THRESHOLD VOLTAGE REQUIRED BY A RETENTION TARGET

Conventions

- The cell is one n-channel access transistor and one capacitor Cs with its far plate at a fixed voltage. V is the storage-node voltage, VB the bit-line voltage, VG the word-line voltage. In the off state VG = VWL,off.
- All voltages are measured from the low bit-line level, 0 V. A stored one starts at V = V0, a stored zero at V = 0.
- φ = kB T/q, with q > 0 the elementary charge. ln is the natural logarithm, log10 the decadic one.
- S is the gate voltage per decade of subthreshold current. S, VT and I0 belong to the same temperature T.
- M = VT − VWL,off is called the margin.

Data for the numbers

- Given: S = 75 mV per decade, Cs = 5 fF, T = 358 K, V0 = 1 V, allowed loss ΔV = 100 mV, retention target t = 64 ms, VWL,off = −0.2 V.
- Assumed for the model transistor: I0 = 100 nA.
- From T follows φ = 30.9 mV.

PROBLEM 1. The subthreshold current

The channel runs along a vertical pillar from the bit line (x = 0) to the storage node (x = L). Below threshold the electrons are non-degenerate, and the channel potential ψ is the same at every x. The gate moves it by dψ/dVG = 1/n with constant n. The diffusivity D is constant and there is no recombination. Find the current from node to bit line, and express it through S, VT and I0.

Solution

Let F(x) be the electron quasi-Fermi potential, with F(0) = VB and F(L) = V. The magnitude of the mobile charge per unit length is

λ(x) = λ0 exp[(ψ − F(x))/φ].

With ψ uniform there is no drift. The diffusion current, counted positive from node to bit line, is

I = −D dλ/dx = (D/φ) λ dF/dx.

I does not depend on x. Integration over the channel gives

I L = (D/φ) ∫ λ dF, with F from VB to V,

I = (D λ0/L) exp(ψ/φ) [exp(−VB/φ) − exp(−V/φ)].

The gate enters through exp(ψ/φ), which is proportional to exp[VG/(nφ)]. One decade of current therefore takes

S = n φ ln 10.

Now define I0 as the drain current at VG = VT with VB = 0 and V ≫ φ, where the bracket tends to 1. The exponential law is taken to hold up to VT; if it ends earlier, I0 is the value of the extended exponential at VT. Then

I = I0 · 10^[(VG − VT)/S] · [exp(−VB/φ) − exp(−V/φ)].

For the data, n = S/(φ ln 10) = 1.06.

In the off state the prefactor is

Ioff = I0 · 10^(−M/S).

This is the saturated leakage with the bit line at 0 V. Each increase of M by S divides it by ten.

PROBLEM 2. The bit-line level and the stored bit that set the requirement

While the cell is idle, other cells on the same bit line are read and written, so VB may take any course with VB ≥ 0. (a) Which bit-line level drains a stored one fastest? (b) Show that a stored zero gains less voltage in time t than Ioff t/Cs.

Solution

(a) The current out of the node is

I = Ioff [exp(−VB/φ) − exp(−V/φ)].

At fixed V it falls as VB rises, so over VB ≥ 0 it is largest at VB = 0. There the bit line is the source, VGS = VWL,off, and

I = Ioff [1 − exp(−V/φ)] < Ioff.

A design that holds the one with the bit line at 0 V throughout holds it for every other course of VB ≥ 0.

(b) The current into the node is the same expression with the opposite sign. Dropping the term in VB can make it larger but not smaller:

Cs dV/dt ≤ Ioff exp(−V/φ).

Multiply by exp(V/φ)/(Cs φ):

d[exp(V/φ)]/dt ≤ Ioff/(Cs φ).

Integrate from V = 0:

V(t) ≤ φ ln[1 + Ioff t/(Cs φ)].

Since ln(1 + y) < y for y > 0, V(t) < Ioff t/Cs. The node is the source here, and its own rise lowers the current.

Number: let Ioff be such that Ioff t/Cs equals the allowed 100 mV. The zero then gains at most 44.6 mV.

Consequence: with equal allowed changes for both bits, a bound on Ioff t/Cs that protects the one protects the zero too. The stored one with VB = 0 is treated from here on.

PROBLEM 3. Time to lose ΔV

The bit line stays at 0 V, and subthreshold current is the sole leakage. Find the time td in which the node falls from V0 to V0 − ΔV, with 0 < ΔV < V0. Enclose it between two simple bounds.

Solution

Charge balance on the node:

Cs dV/dt = −Ioff [1 − exp(−V/φ)].

Separate the variables:

td = (Cs/Ioff) ∫ dV/[1 − exp(−V/φ)], with V from V0 − ΔV to V0.

The integrand equals exp(V/φ)/[exp(V/φ) − 1], which is the derivative of φ ln[exp(V/φ) − 1]. Hence

td = (Cs φ/Ioff) Λ,

Λ = ln{ [exp(V0/φ) − 1] / [exp((V0 − ΔV)/φ) − 1] }.

For the bounds, put

ε = exp[−(V0 − ΔV)/φ].

Over the range of integration the integrand is larger than 1 and at most 1/(1 − ε). Therefore

Cs ΔV/Ioff < td < Cs ΔV/[Ioff (1 − ε)].

The lower bound is the time at constant current Ioff. The data give ε = 2.1 × 10⁻¹³, so the two bounds agree to that relative accuracy.

PROBLEM 4. The required margin

Turn the retention target into a condition on VT. State in which sense it is sufficient and in which sense it is necessary.

Solution

The loss after time t is less than ΔV exactly when td > t. By the lower bound of Problem 3 this is ensured if

Cs ΔV/Ioff ≥ t, that is Ioff ≤ Cs ΔV/t.

Insert Ioff = I0 · 10^(−M/S):

10^(M/S) ≥ I0 t/(Cs ΔV).

The decadic logarithm increases with its argument and S > 0, so

VT − VWL,off ≥ S log10[I0 t/(Cs ΔV)].   (result)

The argument is a charge divided by a charge. I0 t is the charge that would flow in time t at VGS = VT, and Cs ΔV is the charge that may be lost. The logarithm counts the decades by which the off state must lie below I0.

Sufficient: the condition guarantees a loss below ΔV for every V0 > ΔV, because the true current stays below Ioff.

Necessary: the full td gives the condition

M > S log10[I0 t/(Cs φ Λ)].

Its right side is lower than that of the result by S log10(φΛ/ΔV). By the upper bound on td this difference is less than −S log10(1 − ε), which is 7.0 × 10⁻¹⁵ V for the data. If the drain factor 1 − exp(−V/φ) is set to 1, the loss is Ioff t/Cs, and the result is both necessary and sufficient for a loss of at most ΔV.

Price list, read from the logarithm at fixed S and I0:

- ten times the retention time: S more margin, 75 mV;
- half the capacitance, or half the allowed loss: S log10 2 more, 22.6 mV;
- a word line lower by some voltage: VT may be lower by the same voltage.

PROBLEM 5. A second leakage path

A constant current IJ also leaves the node, for instance through its junction. In this model it depends neither on VT nor on VWL,off. Find the new margin, its increase over Problem 4, and the condition under which a solution exists. Use an assumed IJ = 2 fA.

Solution

The two currents add. The loss in time t is less than (Ioff + IJ) t/Cs, so it suffices that

(Ioff + IJ) t ≤ Cs ΔV.

The transistor may use what the other path leaves over:

Ioff ≤ (Cs ΔV − IJ t)/t.

The step of Problem 4 now gives

M ≥ S log10[I0 t/(Cs ΔV − IJ t)].

Let f = IJ t/(Cs ΔV) be the share of the charge budget spent by the second path. The increase in margin is

δM = −S log10(1 − f).

This requires f < 1. For f ≥ 1 the second path alone removes at least Cs ΔV within t, and no threshold voltage meets the target. As f approaches 1 from below, δM grows without bound.

The required margin with the second path is compared with that for subthreshold leakage alone as the retention target t varies, at fixed S = 75 mV per decade, Cs = 5 fF, ΔV = 100 mV, I0 = 100 nA and, for the second path, IJ = 2 fA. The two curves nearly coincide at short t. They separate ever faster towards t = Cs ΔV/IJ = 250 ms, just beyond the plotted range, where f = 1.

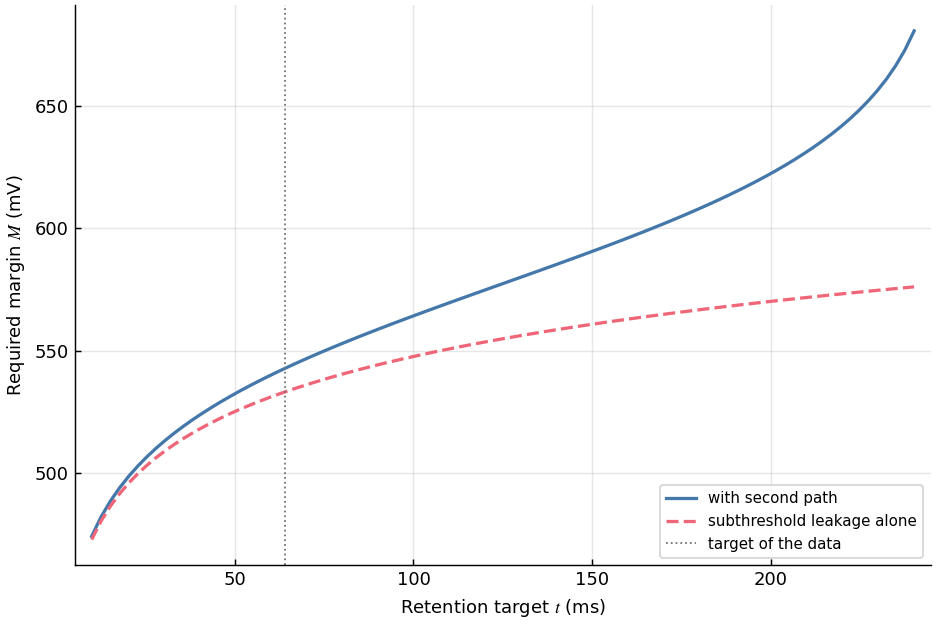

For the data f = 0.256 and δM = 9.63 mV.

PROBLEM 6. A barrier that depends on the node voltage

In a short channel the node voltage lowers the source barrier. Model this by

VT(V) = VT(V0) + η (V0 − V),

with an assumed η = 0.05. Set IJ = 0 and the drain factor to 1. (a) Does the result of Problem 4 still suffice if VT means VT(V0)? (b) What changes if the threshold is specified at a lower drain voltage V1 = 50 mV?

Solution

(a) Let x = V0 − V be the loss so far, and let Ioff be the leakage at x = 0. Then

Cs dx/dt = Ioff · 10^(−ηx/S).

The leakage falls as the node discharges. Separation gives

td = (Cs/Ioff) ∫ 10^(ηx/S) dx, with x from 0 to ΔV,

td = (Cs ΔV/Ioff) g, g = [exp(y) − 1]/y, y = η ΔV ln 10/S.

Since exp(y) > 1 + y for y > 0, g > 1. Requiring td ≥ t yields

VT(V0) − VWL,off ≥ S log10[I0 t/(Cs ΔV)] − S log10 g.

The result of Problem 4 thus suffices when VT is the threshold at the starting node voltage. It asks for S log10 g more than this model needs, which is 2.53 mV for the data.

(b) The threshold at V1 is higher than that at V0:

VT(V1) = VT(V0) + η (V0 − V1).

Here VT(V1) is the threshold after the drain factor at V1 has been divided out, for the same I0. Adding the difference to both sides of the result gives the sufficient condition

VT(V1) − VWL,off ≥ S log10[I0 t/(Cs ΔV)] + η (V0 − V1).

The added term is 47.5 mV. Inserting VT(V1) into the uncorrected formula would overstate the margin by this amount.

PROBLEM 7. Many cells: mean retention and the weak tail

VT is normally distributed over the cells with mean μ and an assumed standard deviation σ = 20 mV. All other parameters are equal, IJ = 0, η = 0 and the drain factor is 1. (a) Find the mean retention time. (b) Find the μ for which the mean retention time equals t, and the fraction of cells that then miss the target. (c) Find the μ for which at most a fraction p misses it, with p equal to one cell in 1000000.

Solution

Write M1 = S log10[I0 t/(Cs ΔV)]. A cell with threshold VT has the retention time

tr = (Cs ΔV/I0) · 10^[(VT − VWL,off)/S].

(a) Put VT = μ + σz with z standard normal, and s = σ ln 10/S. Then

tr = tm exp(s z),

where tm is the retention time at VT = μ and also the median. The normal average of exp(sz) is exp(s²/2), from completing the square in the exponent. So

mean tr = tm exp(s²/2).

For the data s = 0.614 and the mean is 1.21 times the median.

(b) Setting the mean equal to t gives tm = t exp(−s²/2). Taking S log10 of this relation,

μ − VWL,off = M1 − S s²/(2 ln 10) = M1 − σ² ln 10/(2S).

The average threshold now lies below the single-cell requirement by σs/2. A cell misses the target if VT < VWL,off + M1, that is if z < s/2. With the upper normal tail Q(z) = ½ erfc(z/√2), the failing fraction is

1 − Q(s/2) = Q(−s/2) > ½.

For the data it is 0.621. More than half of the cells fail although the mean meets the target, because the long times of the high-VT cells raise the mean.

(c) For general μ the failing fraction is Q[(μ − VWL,off − M1)/σ]. Q falls as its argument rises, so the fraction is at most p when

μ ≥ VWL,off + M1 + zp σ, with Q(zp) = p.

Here zp = 4.75, and the added term is 95.1 mV.

PROBLEM 8. Application to the vertical-channel cell

The access transistor has S = 75 mV per decade and the cell has Cs = 5 fF. Use the data at the head of the notes. (a) Find the required margin and VT for a single cell with subthreshold leakage alone. (b) Check it by integrating the discharge. (c) Find the mean threshold when the second path of Problem 5 and the spread of Problem 7 are both present.

Solution

(a) The charge that may be lost is

Cs ΔV = 0.500 fC, or 3120 elementary charges.

Spread over 64 ms this allows

Ioff ≤ Cs ΔV/t = 7.81 fA.

The assumed I0 = 100 nA must be reduced by

log10[I0 t/(Cs ΔV)] = 7.11 decades.

At 75 mV per decade the margin is

VT − VWL,off ≥ 533 mV.

With the word line at −0.2 V in the off state,

VT ≥ 0.333 V.

With the off level at 0 V instead, the threshold itself would have to reach 0.533 V.

(b) At the smallest permitted VT the leakage is Ioff = 7.81 fA. The integral of Problem 3, with the drain factor kept, gives td = 64 ms for the fall from V0 to V0 − ΔV. This reproduces the target.

(c) With the second path, each cell needs the margin of Problem 5. IJ is the same in all cells, so the argument of Problem 7(c) applies with that margin in place of M1:

μ ≥ VWL,off + S log10[I0 t/(Cs ΔV − IJ t)] + zp σ.

The contributions are

- off level of the word line: −200 mV
- subthreshold requirement: 533 mV
- second leakage path: 9.63 mV
- spread, one failing cell in 1000000: 95.1 mV
- sum, the required mean threshold: 438 mV

VT is the threshold at the starting node voltage V0 and at 358 K. The values belong to the model cell with the assumed I0, IJ and σ. A different I0 changes the sum by S for each decade, with the other inputs fixed.